# Parity violation in H₂S₂: margin notes on an inverse problem

**Beside the Hamiltonian.** Take clamped point nuclei and a spin-free Hamiltonian with a nondegenerate singlet ground state $|0\rangle$. Perturb it by one-electron spin–orbit coupling $H_{SO}$ and by

$$H_{PV}=\frac{G_F}{4\sqrt2\,m_ec}\sum_{i,A}Q_A\{\boldsymbol\sigma_i\cdot\mathbf p_i,\ \delta^3(\mathbf r_i-\mathbf R_A)\}.$$

Here $G_F$ is the Fermi constant, $Q_A$ the weak charge of nucleus $A$, $\boldsymbol\sigma_i$ the Pauli vector of electron $i$, and the braces denote an anticommutator.

**Beside "vanishes for a singlet".** Both perturbations are linear in the spins. By the Wigner–Eckart theorem they connect a singlet only to triplets $T$, so $\langle0|H_{PV}|0\rangle=0$. The leading term linear in $G_F$ is the cross term of the second-order energy:

$$E_{PV}=2\,\mathrm{Re}\sum_T\frac{\langle0|H_{PV}|T\rangle\langle T|H_{SO}|0\rangle}{E_0-E_T}.$$

**Beside "changes sign".** Inverting electrons and nuclei reverses $\mathbf p$ but not $\boldsymbol\sigma$. Thus $H_{PV}$ changes sign, while $H_{SO}$ and the denominators do not. Enantiomers have opposite $E_{PV}$ and differ by $\Delta E=2|E_{PV}|$.

**Beside "$Z^5$".** Use atomic units, with $1/c=\alpha$. Assume $Q_A\propto Z_A$ and valence orbitals $Z^{1/2}f(Z\mathbf r)$ in the region near each nucleus that supplies the matrix elements. Take $f$, gaps and orbital mixing coefficients independent of $Z$.

The contact factor $\psi_s(0)\nabla\psi_p(0)$ scales as $Z_A^{1/2}Z_A^{3/2}$, so the weak element scales as $G_F\alpha Z_A^3$. Substituting $\mathbf x=Z_B\mathbf r$ gives $\langle r^{-3}\rangle\propto Z_B$, so the spin–orbit element on centre $B$ scales as $\alpha^2Z_B\langle r^{-3}\rangle\propto\alpha^2Z_B^2$. The product is $G_F\alpha^3Z_A^3Z_B^2$. Keeping just the heavy centres, both of one element, gives $Z^5$.

**Beside the data.** At fixed bond lengths and bond angles, inversion turns the dihedral angle $\varphi$ into $-\varphi$. Hence $E_{PV}(\varphi)$ is a sine series. Assume two terms:

$$E_{PV}=a\sin\varphi+b\sin2\varphi.$$

The following rounded values are made for the exercise, in units of $u=10^{-18}$ hartree. At $\varphi_j=j\pi/6$, $j=1,\dots,5$, the energies $y_j$ are -1.45, -1.26, 0.33, 1.77 and 1.74, with independent errors of standard deviation $s$ = 0.05 $u$. An independent made-up value for H₂Se₂ is $b'$ = (−80 ± 4) $u$. Find $a$, $b$, the interior zero and the exponent of $Z$.

**Beside the fit.** On this grid $\sum_j\sin k\varphi_j\sin l\varphi_j=3\delta_{kl}$ for $k,l=1,2$, so the least-squares equations decouple:

$$a=\tfrac13\sum_jy_j\sin\varphi_j,\qquad b=\tfrac13\sum_jy_j\sin2\varphi_j.$$

The same orthogonality gives zero covariance and equal variances $s_c^2=3s^2/9=s^2/3$. The results are $a$ = 0.306 $u$, $b$ = -1.796 $u$ and $s_c$ = 0.029 $u$, with $\chi^2$ = 2.9 for three degrees of freedom.

At $\varphi=\pi/2$ the coefficient $b$ drops out, leaving $\Delta E=2|a|$ = (0.61 ± 0.06) $u$, with error $2s_c$.

**Beside the zero.** Since $E_{PV}=\sin\varphi\,(a+2b\cos\varphi)$ and $|a|<2|b|$, there is a zero between the planar geometries, at $\cos\varphi_0=-a/(2b)$. To first order in the errors,

$$\delta\varphi_0=\frac{\delta a-(a/b)\,\delta b}{2b\sin\varphi_0},\qquad s_{\varphi}=\frac{s_c\sqrt{1+a^2/b^2}}{2|b|\sin\varphi_0}.$$

Thus $\varphi_0$ = 85.1° ± 0.5°: the model has a chiral geometry with $E_{PV}=0$.

The five made-up energies $y_j$ are compared with the fitted $E_{PV}(\varphi)$ and with its two terms separately, for $a$ = 0.306 $u$ and $b$ = -1.796 $u$. The term $b\sin2\varphi$ dominates and alone would vanish at $\varphi=\pi/2$. The smaller term $a\sin\varphi$ supplies the whole energy there and moves the zero to $\varphi_0$ = 85.1°.

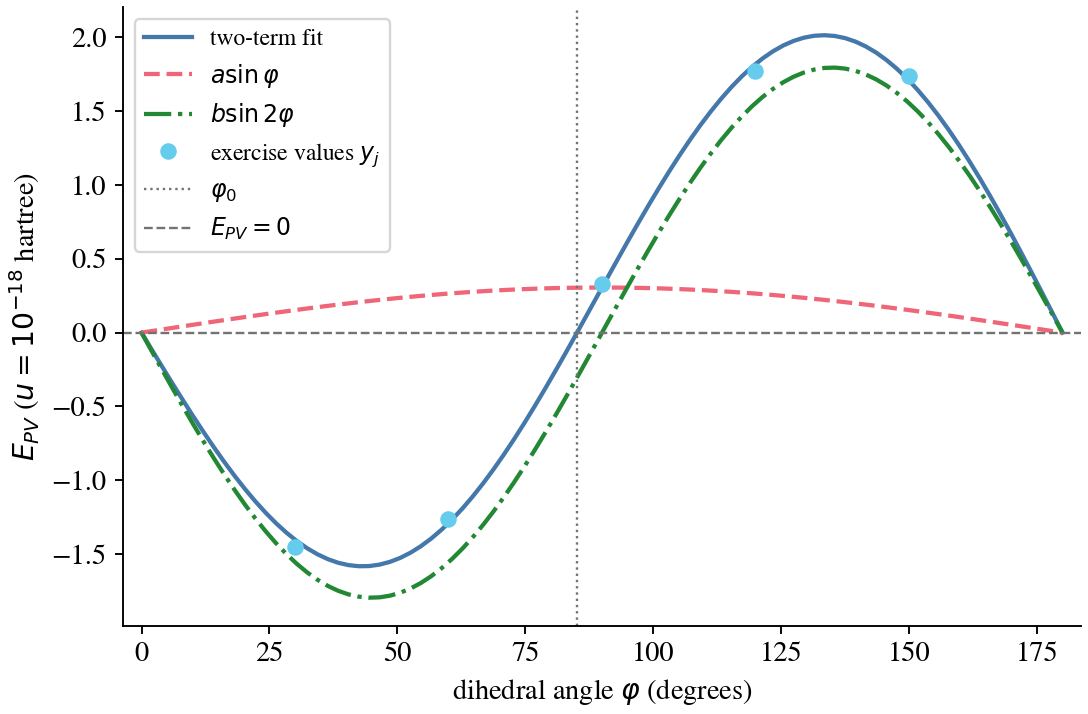

**Beside the exponent.** Put $b\propto Z^n$, with $Z$ = 16 for sulfur and $Z'$ = 34 for selenium. Taking logarithms and linearising gives

$$n=\frac{\ln(b'/b)}{\ln(Z'/Z)},\qquad s_n=\frac{\sqrt{(s_c/b)^2+(s_{b'}/b')^2}}{\ln(Z'/Z)}.$$

The exercise data yield $n$ = 5.04 ± 0.07, within one standard deviation of 5.